# Appendix: Unitarity bounds from radial quantisation

## 1. Premises and conventions

The space is Euclidean with dimension $d\ge 3$, and repeated indices are summed. The premises are as follows.

1. The theory is conformally invariant, and its vacuum $|0\rangle$ and dual vacuum $\langle 0|$ are annihilated by all conformal generators.
2. States live on spheres around the origin. A local operator at the origin creates the state $|O\rangle=O(0)|0\rangle$.
3. The inner product defined by reflection in the unit sphere is positive, and vectors of zero norm are set equal to zero.

Premise 3 is the unitarity condition. It is used in Sections 3 to 5 and dropped in Section 7.

A scalar primary $\phi$ of scaling dimension $\Delta$ obeys

$$[P_\mu,\phi]=\partial_\mu\phi,\qquad [D,\phi]=(x\cdot\partial+\Delta)\phi,$$

$$[K_\mu,\phi]=\left(2x_\mu\,x\cdot\partial-x^2\partial_\mu+2\Delta x_\mu\right)\phi,\qquad [M_{\mu\nu},\phi]=(x_\nu\partial_\mu-x_\mu\partial_\nu)\phi. \tag{1}$$

With these signs the commutators needed below are

$$[D,P_\mu]=P_\mu,\qquad [D,K_\mu]=-K_\mu,\qquad [K_\mu,P_\nu]=2\delta_{\mu\nu}D-2M_{\mu\nu},$$

$$[M_{\mu\nu},P_\rho]=\delta_{\nu\rho}P_\mu-\delta_{\mu\rho}P_\nu. \tag{2}$$

Thus $P_\mu$ raises the eigenvalue of $D$ by one and $K_\mu$ lowers it by one. A primary state satisfies $K_\mu|O\rangle=0$ and $D|O\rangle=\Delta|O\rangle$. States obtained from it with $n$ factors of $P$ are said to be at level $n$.

## 2. Why the adjoint of P is K

Write $r=|x|=e^{\tau}$. The logarithm $\tau$ is the time of radial quantisation, and $D$ generates its translations. Reflection $\tau\to-\tau$ is the inversion $x\to x'=x/x^2$. For a real scalar primary the adjoint is therefore

$$\phi(x)^\dagger=r^{-2\Delta}\phi(x'). \tag{3}$$

Take the adjoint of $[P_\mu,\phi(x)]=\partial_\mu\phi(x)$. Since $([A,B])^\dagger=-[A^\dagger,B^\dagger]$,

$$[P_\mu^\dagger,\phi(x')]=-r^{2\Delta}\,\partial_\mu\!\left(r^{-2\Delta}\phi(x')\right).$$

The derivative acts on the prefactor and, through the chain rule, on $x'$. With

$$\frac{\partial x'_\nu}{\partial x_\mu}=\frac{\delta_{\mu\nu}}{r^2}-\frac{2x_\mu x_\nu}{r^4}=x'^2\delta_{\mu\nu}-2x'_\mu x'_\nu,\qquad \frac{x_\mu}{r^2}=x'_\mu,$$

the result is

$$[P_\mu^\dagger,\phi(x')]=\left(2\Delta x'_\mu+2x'_\mu\,x'\cdot\partial'-x'^2\partial'_\mu\right)\phi(x')=[K_\mu,\phi(x')].$$

Both $P_\mu^\dagger$ and $K_\mu$ annihilate the vacuum, so they agree on all states generated from it by scalar primaries. The same steps applied to $D$ and $M_{\mu\nu}$ use the fact that inversion reverses $x\cdot\partial$ and commutes with rotations. Together,

$$P_\mu^\dagger=K_\mu,\qquad D^\dagger=D,\qquad M_{\mu\nu}^\dagger=-M_{\mu\nu}. \tag{4}$$

On multiplets with spin, relations (4) are taken as part of the definition of the reflection. They are consistent with (2): the adjoint of $[K_\mu,P_\nu]$ is $[K_\nu,P_\mu]=2\delta_{\mu\nu}D+2M_{\mu\nu}$, which is also the adjoint of the right-hand side.

## 3. Level one for spin $\ell\ge1$

Let the primary be a traceless symmetric tensor of rank $\ell\ge1$, with orthonormal states $|a\rangle$. Rotations act as

$$M_{\mu\nu}|b\rangle=\sum_a|a\rangle\,(S_{\mu\nu})_{ab}.$$

By (4) the overlaps of the level-one states $P_\nu|b\rangle$ are $\langle a|K_\mu P_\nu|b\rangle$. Because $K_\mu|b\rangle=0$, the product may be replaced by the commutator:

$$\mathcal N_{\mu a,\nu b}=\langle a|[K_\mu,P_\nu]|b\rangle=2\Delta\,\delta_{\mu\nu}\delta_{ab}-2(S_{\mu\nu})_{ab}. \tag{5}$$

Premise 3 requires every eigenvalue of this matrix to be non-negative.

**Rewriting the spin term.** By (2) the index of $P_\nu$ transforms with the vector matrices

$$(V_{\rho\sigma})_{\mu\nu}=\delta_{\rho\mu}\delta_{\sigma\nu}-\delta_{\sigma\mu}\delta_{\rho\nu}.$$

Since $S_{\mu\nu}=-S_{\nu\mu}$,

$$\frac12\sum_{\rho\sigma}(V_{\rho\sigma})_{\mu\nu}(S_{\rho\sigma})_{ab}=(S_{\mu\nu})_{ab}. \tag{6}$$

Define the quadratic Casimir operator $C=-\frac12\sum_{\rho\sigma}M_{\rho\sigma}M_{\rho\sigma}$. On the product of the vector and the spin-$\ell$ representation, the generator is $V_{\rho\sigma}\otimes1+1\otimes S_{\rho\sigma}$. Squaring it gives

$$C_R=C_V+C_\ell-\sum_{\rho\sigma}V_{\rho\sigma}\otimes S_{\rho\sigma}$$

on each irreducible part $R$ of the product. By (6), the spin matrix in (5) has the eigenvalue $\frac12(C_V+C_\ell-C_R)$ there, and hence

$$\mathcal N_R=2\Delta+C_R-C_\ell-C_V. \tag{7}$$

**Inserting the Casimir values.** The standard highest-weight formula for the rotation group gives $C_\ell=\ell(\ell+d-2)$, and so $C_V=C_1=d-1$. A vector times a traceless symmetric tensor of rank $\ell$ splits into three types of tensor:

- the symmetric traceless part, of spin $\ell+1$;
- the part of mixed symmetry;
- the trace part, of spin $\ell-1$.

For $d\ge4$ the mixed part has highest weight $(\ell,1)$, accompanied by $(\ell,-1)$ in $d=4$, and its Casimir value is $C_\ell+d-3$. In $d=3$ the mixed part has spin $\ell$ and Casimir value $C_\ell$, so the same formula applies. The required differences are

$$C_{\ell+1}-C_\ell=2\ell+d-1,\qquad C_{\ell-1}-C_\ell=-(2\ell+d-3).$$

Equation (7) becomes

$$\mathcal N_{\ell+1}=2(\Delta+\ell),\qquad \mathcal N_{\rm mixed}=2(\Delta-1),\qquad \mathcal N_{\ell-1}=2(\Delta-\ell-d+2). \tag{8}$$

For $\ell\ge1$ and $d\ge3$ one has $\ell+d-2>1>-\ell$, so the last eigenvalue gives the strongest condition:

$$\boxed{\Delta\ge\ell+d-2\qquad(\ell\ge1).} \tag{9}$$

## 4. Level two for scalars

For a scalar primary $M_{\mu\nu}|\phi\rangle=0$, and the state is normalised to $\langle\phi|\phi\rangle=1$. At level one, (5) reduces to

$$\langle\phi|K_\mu P_\nu|\phi\rangle=2\Delta\,\delta_{\mu\nu}, \tag{10}$$

so that $\Delta\ge0$. A stronger condition comes from the rotation-invariant level-two state $P^2|\phi\rangle$, where $P^2=P_\nu P_\nu$. First move $K_\mu$ to the right:

$$K_\mu P^2|\phi\rangle=[K_\mu,P_\nu]P_\nu|\phi\rangle+P_\nu[K_\mu,P_\nu]|\phi\rangle.$$

The separate contributions are:

- from $2\delta_{\mu\nu}D$ in the first term, $2(\Delta+1)P_\mu|\phi\rangle$, because $D$ acts on a level-one state;
- from $-2M_{\mu\nu}$ in the first term, $-2[M_{\mu\nu},P_\nu]|\phi\rangle=-2(d-1)P_\mu|\phi\rangle$;
- from the second term, $2\Delta P_\mu|\phi\rangle$, because $M_{\mu\nu}|\phi\rangle=0$.

Their sum is

$$K_\mu P^2|\phi\rangle=4\left(\Delta-\frac{d-2}{2}\right)P_\mu|\phi\rangle. \tag{11}$$

Acting with a second $K_\mu$ and tracing (10), which gives $\langle\phi|K_\mu P_\mu|\phi\rangle=2d\Delta$, yields the norm

$$\left\|P^2|\phi\rangle\right\|^2=8d\,\Delta\left(\Delta-\frac{d-2}{2}\right). \tag{12}$$

Together with $\Delta\ge0$, positivity leaves two possibilities:

$$\boxed{\Delta=0\quad\text{or}\quad\Delta\ge\frac{d-2}{2}\qquad(\ell=0).} \tag{13}$$

If $\Delta=0$, equation (10) gives $P_\mu|\phi\rangle=0$. Then $\phi(x)|0\rangle=e^{P\cdot x}|\phi\rangle$ does not depend on $x$. This is the case of the identity operator. A scalar whose correlations decay with distance has $\Delta>0$ and obeys the second alternative.

The step from (10) and (12) to the bound (13) is shown here for $d=3$, with the norms of a level-one state $P_\mu|\phi\rangle$ and of $P^2|\phi\rangle$ plotted against $\Delta$ at $\langle\phi|\phi\rangle=1$. Between $\Delta=0$ and $\Delta=1/2$ the level-one norm is positive but the level-two norm is negative, so only the end points of this interval and the values above it remain allowed.

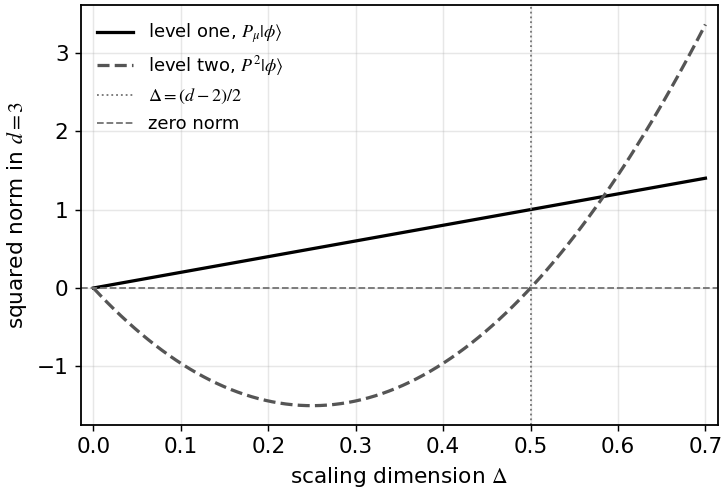

The bounds (9) and (13) are necessary conditions, derived from levels one and two.

## 5. Saturation and the exponent $\eta$

At equality in (9), the spin $\ell-1$ states have zero norm. They are the divergences $P_\mu|\mu\mu_2\ldots\mu_\ell\rangle$, which vanish by premise 3. The corresponding operator at the origin therefore creates the zero state, and its correlators with operators farther out vanish. Any insertion point may be chosen as the origin, so at separated points

$$\partial_\mu J_{\mu\mu_2\ldots\mu_\ell}=0\qquad\text{when}\qquad\Delta=\ell+d-2. \tag{14}$$

For $\ell=1$ this is a conserved current of dimension $d-1$. For $\ell=2$ it is a conserved tensor of dimension $d$. In the same way, equality in the second alternative of (13) makes $P^2|\phi\rangle$ vanish, and

$$\partial^2\phi=0\qquad\text{when}\qquad\Delta=\frac{d-2}{2}. \tag{15}$$

This is the free massless field equation.

The exponent $\eta$ is defined by the critical correlation function $\langle\phi(x)\phi(0)\rangle\propto|x|^{-(d-2+\eta)}$. Scale invariance gives the power $|x|^{-2\Delta}$, and therefore

$$\eta=2\Delta-d+2. \tag{16}$$

For a scalar order parameter with $\Delta>0$, the bound (13) is equivalent to $\eta\ge0$, and $\eta=0$ implies (15).

## 6. The same norm from the two-point function

The norm (12) can also be read from the correlator. Normalise $\langle\phi(x)\phi(y)\rangle=|x-y|^{-2\Delta}$ and apply (3):

$$\langle\phi(y)^\dagger\phi(x)\rangle=|y|^{-2\Delta}\left|\frac{y}{y^2}-x\right|^{-2\Delta}=\left(1-2x\cdot y+x^2y^2\right)^{-\Delta}. \tag{17}$$

Let $\bar\phi(r)$ be the average of $\phi$ over the sphere of radius $r<1$. Odd powers of $x$ average to zero and $x_\mu x_\nu$ averages to $r^2\delta_{\mu\nu}/d$. Expanding $e^{P\cdot x}$ then gives

$$\bar\phi(r)|0\rangle=|\phi\rangle+\frac{r^2}{2d}P^2|\phi\rangle+\ldots \tag{18}$$

The overlap of two averaged states depends on the product $\rho$ of their radii. By (18), its $\rho^2$ coefficient is $\|P^2|\phi\rangle\|^2/(4d^2)$. In (17), the terms of second order in both $x$ and $y$ are $2\Delta(\Delta+1)(x\cdot y)^2-\Delta x^2y^2$. The angular average of $(x\cdot y)^2$ is $x^2y^2/d$, so the coefficient is

$$\frac{2\Delta(\Delta+1)}{d}-\Delta=\frac{\Delta(2\Delta+2-d)}{d},$$

in agreement with (12).

In $d=3$ the whole average is elementary. With $a=2-2\Delta$ and $0<\Delta<1$,

$$g(\rho)=\frac12\int_{-1}^{1}\frac{dw}{(1-2\rho w+\rho^2)^{\Delta}}=\frac{(1+\rho)^a-(1-\rho)^a}{2a\rho}=1+\sum_{k\ge1}c_k\rho^{2k}, \tag{19}$$

$$c_k=\frac{(a-1)(a-2)\cdots(a-2k)}{(2k+1)!}.$$

The difference of two sphere averages, $|\psi\rangle=[\bar\phi(r_1)-\bar\phi(r_2)]|0\rangle$, has the norm

$$\langle\psi|\psi\rangle=g(r_1^2)+g(r_2^2)-2g(r_1r_2)=\sum_{k\ge1}c_k\left(r_1^{2k}-r_2^{2k}\right)^2. \tag{20}$$

If $0<\Delta<\frac12$, then $1<a<2$. The first factor of $c_k$ is positive and the remaining $2k-1$ factors are negative, so every $c_k$ is negative. A scalar below the bound in $d=3$ thus gives $\langle\psi|\psi\rangle<0$ for every pair of different radii below one.

## 7. Numerical illustration: the Lee–Yang edge in $d=3$

The Lee–Yang edge is described by a scalar field with imaginary couplings,

$$S=\int d^dx\left[\frac12(\partial\phi)^2+ih\,\phi+\frac{ig}{6}\phi^3\right],$$

where $h$ and $g$ are real. Reflection with complex conjugation, in which $\phi$ keeps its sign, reverses the signs of both couplings. The weight $e^{-S}$ is not invariant under this operation, so premise 3 cannot be inferred from it. The critical point is taken to be conformally invariant, and (3) still defines a form on its states. Its sign can now be tested.

Let $\delta h$ be the distance of the field from the edge, and let it be the single relevant variable. Its scaling dimension is $d-\Delta$. Hyperscaling gives a singular free-energy density proportional to $|\delta h|^{d/(d-\Delta)}$. Differentiation with respect to the field gives a singular magnetisation proportional to $|\delta h|^\sigma$, with

$$\sigma=\frac{\Delta}{d-\Delta},\qquad\Delta=\frac{d\,\sigma}{1+\sigma}. \tag{21}$$

For $\sigma>0$, the inequality $\Delta<(d-2)/2$ is equivalent to $\sigma<(d-2)/(d+2)$. In three dimensions the bound is violated when $0<\sigma<1/5$.

Take an assumed edge exponent $\sigma=$ 0.08. Equations (21) and (16) give

$$\Delta=0.222,\qquad\eta=−0.556.$$

The scalar bound is $\Delta\ge1/2$, so this model edge violates it. With $\langle\phi|\phi\rangle=1$, each level-one state $P_\mu|\phi\rangle$ has the positive norm 0.444, whereas (12) gives

$$\left\|P^2|\phi\rangle\right\|^2=−1.48.$$

The violation can also be seen in the correlator. For spheres of radii $r_1=$ 0.3 and $r_2=$ 0.9, equation (20) gives $\langle\psi|\psi\rangle=$ −0.0255.

Reversing the overall sign of the form on this multiplet would make $P^2|\phi\rangle$ positive but $|\phi\rangle$ negative. The form is therefore indefinite for either sign. For the assumed exponent, the three-dimensional edge is a conformal theory without the positivity of premise 3, and its negative $\eta$ is consistent with the derivation of (13).